# The one-third rule for the series resistance of a tall capacitor

The storage electrode of a tall DRAM capacitor is fed at its foot. Charge stored near the foot passes through little of the electrode's resistance, while charge stored near the tip passes through nearly all of it. We derive the impedance seen at the foot, reduce it at low frequency to a capacitor in series with a single resistor, and bound the error of that reduction. At each **Predict**, write down your answer before reading on.

## Premises and conventions

1. The electrode is a straight ohmic conductor of height $H$, uniform cross-section and end-to-end resistance $R$. Its potential is taken as constant over each cross-section, so it depends on one coordinate $x$, measured from the foot.
2. The capacitance $C$ is spread evenly along the height. A slice of length $dx$ at potential $V$ holds the charge $(C/H)\,V\,dx$. The dielectric is linear and lossless, $C$ does not depend on frequency, and the end faces carry no capacitance.
3. The counter electrode is ideal: it is an equipotential, and we call its potential zero.
4. Current enters at $x=0$, and none leaves through the tip at $x=H$. The model has no contact resistance and no inductance.
5. The drive is sinusoidal with angular frequency $\omega>0$, and the steady state has been reached. A real voltage is $\mathrm{Re}\,[V e^{i\omega t}]$, so $V$ and the current $I$ are complex peak amplitudes. Current counts as positive toward the tip.

The impedance is $Z=V_0/I_0$, where $V_0$ and $I_0$ are the amplitudes at the foot. The series resistance is defined as $R_s=\mathrm{Re}\,Z$.

> **Predict.** At low frequency, is $R_s$ equal to $R$, to $R/2$, or to something smaller? Keep your guess until Step 4.

## Step 1. The equations of one slice

> **Predict.** The voltage and the current both change across a slice. Which law governs each change, and with what sign?

The slice has resistance $(R/H)\,dx$. By Ohm's law the potential falls in the direction of the current:

$$\frac{dV}{dx}=-\frac{R}{H}\,I .$$

By charge conservation, the current entering the slice exceeds the current leaving it by the rate at which its charge grows. A time derivative multiplies an amplitude by $i\omega$, so premises 2 and 3 give

$$\frac{dI}{dx}=-i\omega\,\frac{C}{H}\,V .$$

With the fractional height $u=x/H$, which runs from 0 to 1, these become

$$\frac{dV}{du}=-RI,\qquad \frac{dI}{du}=-i\omega C\,V. \tag{1}$$

Differentiate the first equation and insert the second:

$$\frac{d^2V}{du^2}=s^2V,\qquad s^2=i\theta,\qquad \theta=\omega RC. \tag{2}$$

The real number $\theta$ is the frequency measured in units of $1/(RC)$. We choose the root with positive real part, $s=(1+i)\sqrt{\theta/2}$.

## Step 2. The boundary conditions and the impedance

> **Predict.** Which vanishes at the tip, the voltage or its slope? Which hyperbolic function meets that condition?

Premise 4 sets $I=0$ at the tip, so by (1) the slope $dV/du$ vanishes at $u=1$. Write the general solution of (2) in terms of the distance from the tip:

$$V(u)=A\cosh[s(1-u)]+B\sinh[s(1-u)].$$

Its slope at $u=1$ is $-sB$, hence $B=0$. The condition $V(0)=V_0$ then gives $A=V_0/\cosh s$. The current follows from the first equation of (1):

$$V(u)=V_0\,\frac{\cosh[s(1-u)]}{\cosh s},\qquad I(u)=\frac{V_0\,s}{R}\,\frac{\sinh[s(1-u)]}{\cosh s}. \tag{3}$$

The zeros of $\cosh s$ and $\sinh s$ lie on the imaginary axis. Our $s$ has a positive real part, so we may divide by either function. Setting $u=0$ gives $I_0=(V_0s/R)\tanh s$, and therefore

$$\boxed{Z=R\,\frac{\coth s}{s},\qquad s=\sqrt{i\omega RC}.} \tag{4}$$

Both $\coth s$ and $s$ change sign under $s\to-s$, so the choice of root does not affect $Z$.

## Step 3. The low-frequency expansion

> **Predict.** For small $s$, the leading term of $\coth s$ is $1/s$. What circuit element does that give in (4), and how does the next term depend on frequency?

Write $Z=(R/s^2)\,s\coth s$. The factor $s\coth s$ is even and regular at $s=0$, so it has a series $1+b_1s^2+b_2s^4+\dots$ To find the coefficients, use $(s\coth s)(\sinh s)/s=\cosh s$:

$$\left(1+b_1s^2+b_2s^4+\dots\right)\left(1+\frac{s^2}{3!}+\frac{s^4}{5!}+\dots\right)=1+\frac{s^2}{2!}+\frac{s^4}{4!}+\dots$$

Comparing the terms in $s^2$ and in $s^4$ gives

$$b_1=\frac1{2!}-\frac1{3!}=\frac13,\qquad b_2=\frac1{4!}-\frac1{5!}-\frac{b_1}{3!}=-\frac1{45}.$$

The poles nearest the origin are at $s=\pm i\pi$, so the series converges for $\theta<\pi^2$. Since $R/s^2=1/(i\omega C)$,

$$Z=\frac{1}{i\omega C}+\frac R3-\frac{i\theta R}{45}+R\,O(\theta^2). \tag{5}$$

The first term is the whole capacitance. The second is real and independent of frequency, so it is a resistor. The remaining terms vanish as $\theta\to0$, which leaves the **one-third rule**:

$$\boxed{Z\approx Z_{\mathrm{low}}=\frac{1}{i\omega C}+\frac R3\qquad(\omega RC\ll1).} \tag{6}$$

## Step 4. Why the factor is one third

> **Predict.** At low frequency every slice charges to nearly the same voltage. What fraction of $I_0$ is still flowing at height $u$, and how much heat does it produce?

From (3), as $s\to0$,

$$\frac{I(u)}{I_0}=\frac{\sinh[s(1-u)]}{\sinh s}\;\longrightarrow\;1-u.$$

The current at height $u$ charges the part of the capacitor above it, which is the fraction $1-u$ of the whole.

To connect this profile with $R_s$, let a star denote the complex conjugate. Equations (1) give

$$\frac{d}{du}\left(VI^*\right)=-R\,|I|^2+i\omega C\,|V|^2 .$$

Integrate from foot to tip. The product $VI^*$ is zero at the tip and equals $Z|I_0|^2$ at the foot, so the real part reads

$$R_s=R\int_0^1\left|\frac{I(u)}{I_0}\right|^2du\;\longrightarrow\;R\int_0^1(1-u)^2\,du=\frac R3. \tag{7}$$

Multiplied by $|I_0|^2/2$, this says that the mean power entering the foot equals the Joule heat along the electrode. The factor one third is the mean square of a current that falls linearly to zero.

> **Predict.** The mean of $1-u$ itself is one half. Which voltage does $R/2$ describe?

Integrating Ohm's law with the linear current gives, to leading order,

$$V_0-V(u)=I_0R\left(u-\frac{u^2}{2}\right).$$

The drop from foot to tip is thus $I_0R/2$. The stored charge, however, is set by the mean voltage $\bar V=\int_0^1V\,du$: integrating the second equation of (1) gives $I_0=i\omega C\bar V$. The mean drop is

$$V_0-\bar V=I_0R\left(\frac12-\frac16\right)=\frac{I_0R}{3}.$$

Adding $\bar V=I_0/(i\omega C)$ to this drop reproduces (6).

## Step 5. How low the frequency must be

> **Predict.** As the frequency rises, does $R_s$ move above or below $R/3$? Is the change of first or second order in $\theta$?

Use the partial-fraction expansion of the hyperbolic cotangent, valid away from its poles:

$$\frac{\coth s}{s}=\frac1{s^2}+\sum_{n=1}^\infty\frac{2}{a_n+s^2},\qquad a_n=n^2\pi^2 .$$

Euler's sums of $n^{-2}$, $n^{-4}$ and $n^{-6}$ give

$$\sum_{n=1}^\infty\frac2{a_n}=\frac13,\qquad \sum_{n=1}^\infty\frac2{a_n^2}=\frac1{45},\qquad \sum_{n=1}^\infty\frac2{a_n^3}=\frac2{945}.$$

The first sum lets us subtract $R/3$ from (4) term by term:

$$Z-Z_{\mathrm{low}}=2R\sum_{n=1}^\infty\left(\frac1{a_n+i\theta}-\frac1{a_n}\right)=-2i\theta R\sum_{n=1}^\infty\frac{1}{a_n(a_n+i\theta)}. \tag{8}$$

Because $|a_n+i\theta|>a_n$, the second sum bounds the error of the rule at every $\theta>0$:

$$|Z-Z_{\mathrm{low}}|<\frac{\theta R}{45}. \tag{9}$$

Now define the fractional shortfall of the series resistance, $\Delta=1-R_s/(R/3)$. The real part of (8) gives

$$\Delta=6\,\theta^2\sum_{n=1}^\infty\frac{1}{a_n\left(a_n^2+\theta^2\right)}.$$

Every term is positive, so $R_s$ lies below $R/3$. Dropping $\theta^2$ from the denominators enlarges each term, and the third sum then gives

$$0<\Delta<\frac{2\,\theta^2}{315}. \tag{10}$$

The change is of second order. For a chosen tolerance $\delta$, the shortfall stays below $\delta$ whenever the frequency $f=\omega/(2\pi)$ satisfies

$$f\le f_\delta=\frac{1}{2\pi RC}\sqrt{\frac{315\,\delta}{2}}. \tag{11}$$

Equation (4) and the bounds (9) to (11) rest on premises 1 to 5, with no further assumption about the size of $\theta$.

## Step 6. Numerical illustration: a pillar electrode

Model a TiN pillar as a solid cylinder of diameter $d$ = 25 nm and height $H$ = 1.2 µm, with $C$ = 10 fF. Give it an assumed resistivity $\rho$ = 2 × 10⁻⁶ Ω m. The results below rest on this assumed value and belong to the model pillar.

The end-to-end resistance is

$$R=\frac{4\rho H}{\pi d^2},$$

which comes to 4889 Ω. By (6), the pillar acts at low frequency as 10 fF in series with $R/3$ = 1630 Ω. Its time scale is $RC$ = 48.9 ps. For a tolerance $\delta$ of 1 %, equation (11) gives $f_\delta$ = 4.09 GHz.

> **Predict.** At which of the frequencies 1 GHz, 4 GHz and 20 GHz is $R_s$ guaranteed to be within that tolerance of $R/3$?

The first two lie below $f_\delta$, so the guarantee covers them. The table gives $R_s$ and $\Delta$ from the full impedance (4), beside the bound (10).

| $f$ (GHz) | $\theta$ | $R_s$ (Ω) | $\Delta$ (%) | Bound on $\Delta$ (%) |
|---|---|---|---|---|
| 1 | 0.307 | 1629 | 0.0599 | 0.0599 |
| 4 | 1.23 | 1614 | 0.944 | 0.959 |
| 20 | 6.14 | 1347 | 17.4 | 24.0 |

The shortfall respects its bound in each row, and at 20 GHz it exceeds the tolerance. At 1 GHz the rule describes the model pillar as a capacitive reactance of magnitude 1.59 × 10⁴ Ω in series with 1630 Ω, and by (9) this complex impedance differs from the full result by less than $\theta R/45$ = 33.4 Ω.

The shortfall $\Delta$ of the model pillar, with $RC$ fixed at 48.9 ps, is plotted against frequency on logarithmic axes, together with its bound (10). Up to $f_\delta$ = 4.09 GHz the two curves nearly coincide and rise as $f^2$, so (11) closely locates the frequency at which $\Delta$ reaches the tolerance of 1 %. At higher frequencies the bound keeps rising as $f^2$, while the true shortfall bends away below it.

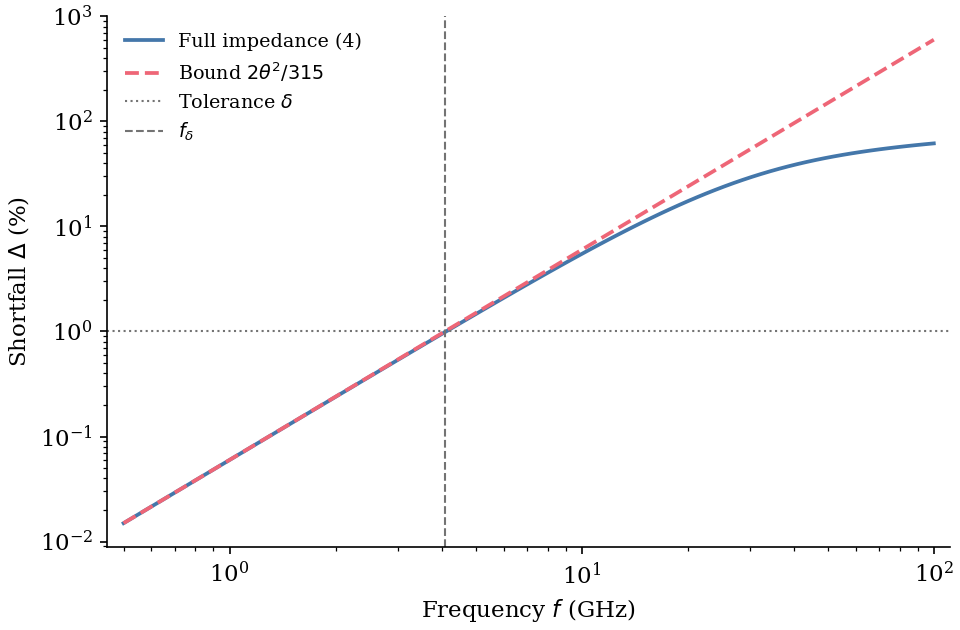

